\section{Premises and conventions}

A straight wire of length $L$ runs along the $z$ axis. Its cross-section is a rectangle of width $w$ and thickness $d$. A gap $s$ separates it from a neighbouring wire of the same cross-section on each side, and a dielectric of height $h$ separates it from a conducting plane above and from another below. Units are SI, $t$ is time, $V(z,t)$ is the potential of the wire, and the current $I(z,t)$ is positive toward increasing $z$. The results hold under five premises.

\begin{description}
\item[P1, uniformity.] The cross-section and the materials do not change along the wire. The neighbours and the planes are held at zero potential.
\item[P2, conduction.] The whole cross-section of the wire conducts and obeys Ohm's law. The resistivity $\rho$ is uniform over the cross-section and independent of time and current. It may depend on the size of the cross-section.
\item[P3, field.] The dielectric is linear, isotropic and lossless, with a permittivity $\varepsilon(x,y)$ independent of frequency. The field in each slice of constant $z$ is the two-dimensional electrostatic field belonging to the local potential $V(z,t)$. The ends add no capacitance, and the inductance is set to zero.
\item[P4, drive.] The wire starts uncharged. At $t=0$ an ideal source raises the near end, $z=0$, to $V_0$. The far end, $z=L$, is open. Section~\ref{sec:driver} replaces these end conditions by a resistive driver and a capacitive load.
\item[P5, scaling.] A shrink by $S>1$ divides every cross-section dimension by $S$: the lengths $w$, $d$, $s$, $h$ and the thickness of each dielectric layer. Each dielectric keeps its permittivity. The wire length is multiplied by a separate factor $\lambda$.
\end{description}

A prime marks a quantity after scaling, so that $w'=w/S$ and $L'=\lambda L$. We call a wire \emph{local} if its length shrinks with the layout, $\lambda=1/S$, and \emph{global} if it spans a fixed distance, $\lambda=1$.

\section{Resistance and capacitance per unit length}

By P2 the current density is $I/(wd)$ and the axial electric field is $\rho I/(wd)$. The voltage drop per unit length is therefore $rI$, with
\begin{equation}
r=\frac{\rho}{wd}.
\label{eq:r}
\end{equation}
A shrink divides the area $wd$ by $S^2$, which gives
\begin{equation}
\frac{r'}{r}=S^2\,\frac{\rho'}{\rho}.
\label{eq:rscale}
\end{equation}

For the capacitance, write the potential in the dielectric as $V\phi(x,y)$, where $\phi=1$ on the wire and $\phi=0$ on the other conductors. The dielectric contains no free charge, so Gauss's law reads
\begin{equation}
\nabla\cdot(\varepsilon\nabla\phi)=0,
\label{eq:gauss}
\end{equation}
with $\nabla$ acting on $x$ and $y$. The energy stored per unit length is $cV^2/2$, where $c$ is the capacitance per unit length. Equating this to the integral of the field energy density $\varepsilon V^2|\nabla\phi|^2/2$ over the dielectric region $\Omega$ gives
\begin{equation}
c=\int_\Omega\varepsilon\,|\nabla\phi|^2\,dx\,dy .
\label{eq:c}
\end{equation}

After the shrink the permittivity is $\varepsilon'(x,y)=\varepsilon(Sx,Sy)$. Consider the function $\phi'(x,y)=\phi(Sx,Sy)$. It takes the required values on the shrunken conductors. It also satisfies Eq.~\eqref{eq:gauss} with $\varepsilon'$, because each of the two derivatives supplies a constant factor $S$ and the right side is zero. By the uniqueness theorem for this boundary-value problem, $\phi'$ is the potential of the shrunken structure.

Now substitute $X=Sx$ and $Y=Sy$ in the energy integral. The squared gradient gains a factor $S^2$, the area element becomes $dX\,dY/S^2$, and the shrunken region maps back onto $\Omega$:
\begin{equation}
c'=\int_\Omega\varepsilon(X,Y)\,S^2\,|\nabla_{X,Y}\phi|^2\,\frac{dX\,dY}{S^2}=c .
\label{eq:cscale}
\end{equation}
A uniform shrink leaves the capacitance per unit length unchanged. The argument made no assumption about the shape of the field, so it covers fringing fields and layered dielectrics.

For numerical work we adopt a plate model. The permittivity is a constant $\varepsilon_r\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity. The field is taken as uniform in the four rectangles between the faces of the wire and the facing conductors, and as zero elsewhere. A rectangle above or below the wire has area $wh$ and $|\nabla\phi|=1/h$, so it contributes $\varepsilon_r\varepsilon_0w/h$ to Eq.~\eqref{eq:c}. A side rectangle contributes $\varepsilon_r\varepsilon_0d/s$ in the same way. The sum is
\begin{equation}
c=2\varepsilon_r\varepsilon_0\left(\frac{w}{h}+\frac{d}{s}\right).
\label{eq:plate}
\end{equation}
The dimensions enter as ratios, so the plate model obeys Eq.~\eqref{eq:cscale}.

\section{From resistance and capacitance to delay}

Take a slice of length $dz$. The potential falls across it by $rI\,dz$. It holds the charge $cV\,dz$, which changes at a rate equal to the current entering minus the current leaving. Hence
\begin{equation}
\frac{\partial V}{\partial z}=-rI,\qquad
\frac{\partial I}{\partial z}=-c\,\frac{\partial V}{\partial t}.
\label{eq:line}
\end{equation}
Differentiating the first relation with respect to $z$ and inserting the second eliminates the current:
\begin{equation}
\frac{\partial^2V}{\partial z^2}=rc\,\frac{\partial V}{\partial t}.
\label{eq:diff}
\end{equation}
The total resistance is $R=rL$ and the total capacitance is $C=cL$. Their product defines the time
\begin{equation}
\tau=RC=rcL^2=\frac{\rho\,c\,L^2}{wd}.
\label{eq:tau}
\end{equation}
In the variables $\xi=z/L$, $\theta=t/\tau$ and $u=V/V_0$, Eq.~\eqref{eq:diff} and premise P4 become
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad
u(\xi,0)=0,\qquad u(0,\theta)=1,\qquad
\left.\frac{\partial u}{\partial\xi}\right|_{\xi=1}=0 .
\label{eq:reduced}
\end{equation}
The last condition states that no current leaves the open end. No dimension or material parameter remains in Eq.~\eqref{eq:reduced}. All wires that satisfy the premises therefore share one waveform, stretched in time by their own $\tau$.

To find the waveform, note that $1-u$ obeys the same differential equation, vanishes at $\xi=0$ and has zero slope at $\xi=1$. The separated solutions $\sin(k\xi)\exp(-k^2\theta)$ meet the first end condition. They meet the second if $\cos k=0$, that is, for
\begin{equation}
k_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots
\end{equation}
The functions $\sin(k_n\xi)$ are orthogonal on $0\le\xi\le1$, and the square of each integrates to $1/2$. The initial value $1-u=1$ thus has the expansion coefficients $2\int_0^1\sin(k_n\xi)\,d\xi=2/k_n$. At the far end $\sin k_n=(-1)^n$, so for $\theta>0$
\begin{equation}
u(1,\theta)=1-\sum_{n=0}^{\infty}\frac{2(-1)^n}{k_n}\,e^{-k_n^2\theta}.
\label{eq:far}
\end{equation}

Define the threshold delay $t_p$ as the time at which the far end first reaches the fraction $p$ of $V_0$. Then
\begin{equation}
t_p=\theta_p\,RC,\qquad u(1,\theta_p)=p .
\label{eq:tp}
\end{equation}
Solving numerically with Eq.~\eqref{eq:far} gives $\theta_{1/2}=0.379$ for half the swing and $\theta_{9/10}=1.03$ for nine tenths of it.

A second measure is the Elmore delay $T$, defined as the area between the final value and the normalised response at the far end. Integrating Eq.~\eqref{eq:far} term by term and using $\sum_{n\ge0}(-1)^n/(2n+1)^3=\pi^3/32$ gives
\begin{equation}
T=\int_0^\infty\left[1-\frac{V(L,t)}{V_0}\right]dt
=\tau\sum_{n=0}^{\infty}\frac{2(-1)^n}{k_n^3}
=\tau\,\frac{16}{\pi^3}\,\frac{\pi^3}{32}=\frac{RC}{2}.
\label{eq:elmore}
\end{equation}
Both measures are fixed multiples of $RC$. A scaling law for $RC$ is therefore a scaling law for the Elmore delay and for the delay at every threshold.

\section{The scaling law}

Insert Eqs.~\eqref{eq:rscale} and \eqref{eq:cscale} and $L'=\lambda L$ into Eq.~\eqref{eq:tau}:
\begin{equation}
\frac{\tau'}{\tau}=\frac{r'}{r}\,\frac{c'}{c}\left(\frac{L'}{L}\right)^2
=\frac{\rho'}{\rho}\,S^2\lambda^2 .
\label{eq:general}
\end{equation}
Suppose that the resistivity follows a power of the width, $\rho\propto w^{-m}$, so that $\rho'/\rho=S^m$. Then
\begin{equation}
\boxed{\;\frac{R'C'}{RC}=S^{2+m}\lambda^2\;}
\label{eq:law}
\end{equation}
Constant resistivity corresponds to $m=0$, and resistivity inversely proportional to width corresponds to $m=1$. The factor $R'C'/(RC)$ takes the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Resistivity & Local wire, $\lambda=1/S$ & Global wire, $\lambda=1$\\
\hline
constant & $1$ & $S^2$\\
proportional to $1/w$ & $S$ & $S^3$\\
\hline
\end{tabular}
\end{center}

Each entry can be traced to $R$ and $C$ separately. In a local wire of constant resistivity, the area falls by $S^2$ and the length by $S$, so $R$ rises by $S$. The capacitance falls by $S$ with the length, and the product is unchanged. In a global wire, $R$ rises by the full $S^2$ while $C$ stays the same. A resistivity proportional to $1/w$ multiplies $R$ by one more factor $S$ in both cases and leaves $C$ unaffected.

\section{Between the two resistivity laws}

The two rows of the table are limits of one model. Take as a premise that the resistivity is the sum of a size-independent part $\rho_0$ and a boundary part proportional to the ratio of perimeter to area, with a positive constant coefficient $\kappa$:
\begin{equation}
\rho=\rho_0+\kappa\,\frac{2(w+d)}{wd}=\rho_0\left(1+\frac{w_0}{w}\right),\qquad
w_0=\frac{2\kappa}{\rho_0}\left(1+\frac{w}{d}\right).
\label{eq:rho}
\end{equation}
A shrink preserves $w/d$ and hence $w_0$, which is the width at which the two parts are equal. Let $f=w_0/(w+w_0)$ be the boundary share of the resistivity before the shrink. Then
\begin{equation}
\frac{\rho'}{\rho}=\frac{w+Sw_0}{w+w_0}=1-f+fS,
\end{equation}
and Eq.~\eqref{eq:general} becomes
\begin{equation}
\frac{\tau'}{\tau}=\lambda^2\left[(1-f)S^2+fS^3\right].
\label{eq:mixed}
\end{equation}
This is a weighted mean of the two rows, with the first recovered as $f\to0$ and the second as $f\to1$. For a global wire, the slope of delay against shrink factor on logarithmic axes is
\begin{equation}
\nu=\frac{d\ln(\tau'/\tau)}{d\ln S}=2+\frac{fS}{1-f+fS}=2+\frac{w_0}{w_0+w'} .
\label{eq:nu}
\end{equation}
The slope rises from $2$ for $w'\gg w_0$ toward $3$ for $w'\ll w_0$, and it equals $5/2$ at $w'=w_0$.

\section{Driver and load}
\label{sec:driver}

Now let the source act through a constant driver resistance $R_d$, and let a constant capacitance $C_L$, initially uncharged, load the far end. There is no conducting path to ground, so the wire and the load settle at $V_0$. The total charge that passes the point $z$ is the final charge stored beyond it:
\begin{equation}
Q(z)=\int_0^\infty I(z,t)\,dt=V_0\left[c(L-z)+C_L\right].
\end{equation}
Define $T(z)=\int_0^\infty[1-V(z,t)/V_0]\,dt$, the Elmore delay at position $z$. Integrating the first of Eqs.~\eqref{eq:line} over time gives $dT/dz=rQ(z)/V_0$. Integrating the driver condition $V_0-V(0,t)=R_dI(0,t)$ over time gives $T(0)=R_dQ(0)/V_0$. The delay at the far end, again written $T$, is
\begin{equation}
\begin{aligned}
T&=R_d(C+C_L)+\int_0^L r\left[c(L-z)+C_L\right]dz\\
&=R_dC_L+R_dC+RC_L+\frac{RC}{2}.
\end{aligned}
\label{eq:total}
\end{equation}
Setting $R_d=0$ and $C_L=0$ recovers Eq.~\eqref{eq:elmore}. The term $\tau_g=R_dC_L$ is the delay without any wire, and we call it the gate delay.

As a premise for the devices, let a shrink by $S$ leave $R_d$ unchanged and divide $C_L$ by $S$, so that $\tau_g'=\tau_g/S$. For the power-law resistivity, $R'=\lambda S^{2+m}R$ and $C'=\lambda C$, and therefore
\begin{equation}
T'=\frac{R_dC_L}{S}+\lambda R_dC+\lambda S^{1+m}RC_L+\lambda^2S^{2+m}\,\frac{RC}{2}.
\label{eq:totalscale}
\end{equation}
For a global wire with $m\ge0$, the last term carries the highest power of $S$ and dominates as $S$ grows. It does not contain $R_d$, so lowering the driver resistance cannot reduce it.

\section{Holding the cross-section constant}

Let the devices shrink by $S$ while one wiring level keeps all its cross-section dimensions and materials. We call such a wire \emph{held}. Its $\rho$, $r$ and $c$ are unchanged whatever the dependence of resistivity on width, so $\tau'/\tau=\lambda^2$. At fixed length its $RC$ is the same in every generation, and Eq.~\eqref{eq:total} gives
\begin{equation}
T'_{\mathrm{held}}=R_dC+\frac{RC}{2}+\frac{(R_d+R)\,C_L}{S}.
\label{eq:held}
\end{equation}
As $S$ grows, this delay falls toward the floor $R_dC+RC/2$.

The gate delay has no such floor. To compare wire and gate, define the length $L_c$ at which the Elmore delay of the bare wire equals the gate delay:
\begin{equation}
\frac{rcL_c^2}{2}=\tau_g,\qquad L_c=\sqrt{\frac{2\tau_g}{rc}} .
\label{eq:Lc}
\end{equation}
For a held wire $rc$ is constant, so $L_c$ scales as $S^{-1/2}$. For a shrunken wire $rc$ grows as $S^{2+m}$, so $L_c$ scales as $S^{-(3+m)/2}$. Since $RC/(2\tau_g)=(L/L_c)^2$, the ratio of bare-wire delay to gate delay at fixed length grows as $S$ for the held wire and as $S^{3+m}$ for the shrunken one.

The number of wires per unit width of a level is $1/(w+s)$, which a shrink multiplies by $S$. Holding the cross-section thus gives up a factor $S$ in wire count and avoids a factor $S^{2+m}$ in $RC$.

\section{Numerical illustration: a global copper level}

We represent a global copper wire by a model metal line with $w=400$~nm, $d=800$~nm, $s=400$~nm, $h=400$~nm and $L=3$~mm. Its resistivity follows Eq.~\eqref{eq:rho} with the assumed values $\rho_0=20$~n$\Omega$\,m and $w_0=40$~nm. The dielectric has an assumed $\varepsilon_r=3$. The driver and load have the assumed values $R_d=100$~$\Omega$ and $C_L=50$~fF. All results below belong to this model.

Equation~\eqref{eq:plate} gives $c=159$~fF/mm, and hence $C=478$~fF. Equations~\eqref{eq:rho} and \eqref{eq:r} give $R=206$~$\Omega$. The product is $RC=98.6$~ps, and the bare wire reaches half the swing after $t_{1/2}=37.3$~ps.

Let the devices shrink over several generations by a total factor $S=4$. The table compares the starting design with a held global wire, a shrunken global wire and a shrunken local wire. The row $t_{1/2}$ refers to the bare wire, Eq.~\eqref{eq:tp}, and the row $T$ includes driver and load, Eq.~\eqref{eq:total}.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & Start & Held global & Shrunken global & Shrunken local\\
\hline
$w$ (nm) & 400 & 400 & 100 & 100\\
$L$ (mm) & 3 & 3 & 3 & 0.75\\
$\rho$ (n$\Omega$\,m) & 22 & 22 & 28 & 28\\
$r$ ($\Omega$/mm) & 68.75 & 68.75 & 1400 & 1400\\
$RC$ (ns) & 0.0986 & 0.0986 & 2.01 & 0.126\\
$t_{1/2}$ (ns) & 0.0373 & 0.0373 & 0.761 & 0.0475\\
$T$ (ns) & 0.112 & 0.101 & 1.11 & 0.0891\\
$L_c$ (mm) & 0.955 & 0.478 & 0.106 & 0.106\\
\hline
\end{tabular}
\end{center}

The boundary share of the starting resistivity is $f=0.0909$. By Eq.~\eqref{eq:mixed}, shrinking the global wire multiplies its $RC$ by 20.4, which lies between $S^2=16$ and $S^3=64$. The slope $\nu$ of Eq.~\eqref{eq:nu} rises from 2.09 to 2.29 along the way. For the local wire the factor is 1.27, which lies between $1$ and $S$.

The held wire keeps its $RC$. Its delay with driver and load falls from 112~ps to 101~ps, toward the floor of 97.1~ps set by Eq.~\eqref{eq:held}. Over the same generations the gate delay falls from 5~ps to 1.25~ps, so the delay of the held connection grows from 22.5 to 80.8 gate delays. Shrinking this level with the devices would provide 4 times as many wires per unit width, each with 11.0 times the delay of the held connection.

The delay of the shrunken global wire climbs ever more steeply with $S$, while those of the held wire and the local wire stay near the starting value of 112 ps. The figure shows the Elmore delay with driver and load, Eq.~\eqref{eq:total}, on logarithmic axes, with $R_d=100$~$\Omega$ fixed, the load divided by $S$, and a length of 3~mm that shrinks only for the local wire. The gate delay falls as $1/S$, so all three connections become slower relative to the gate.

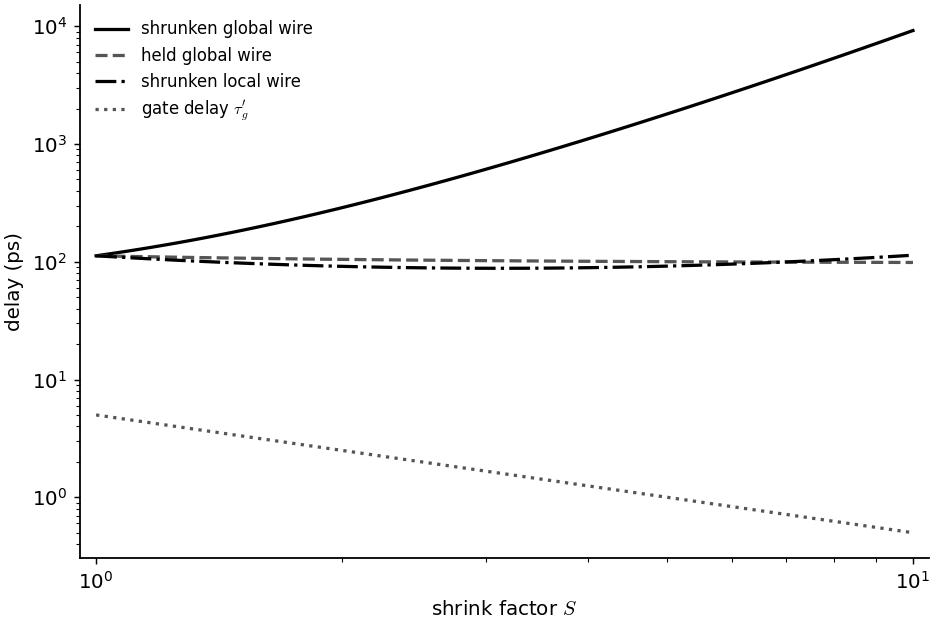

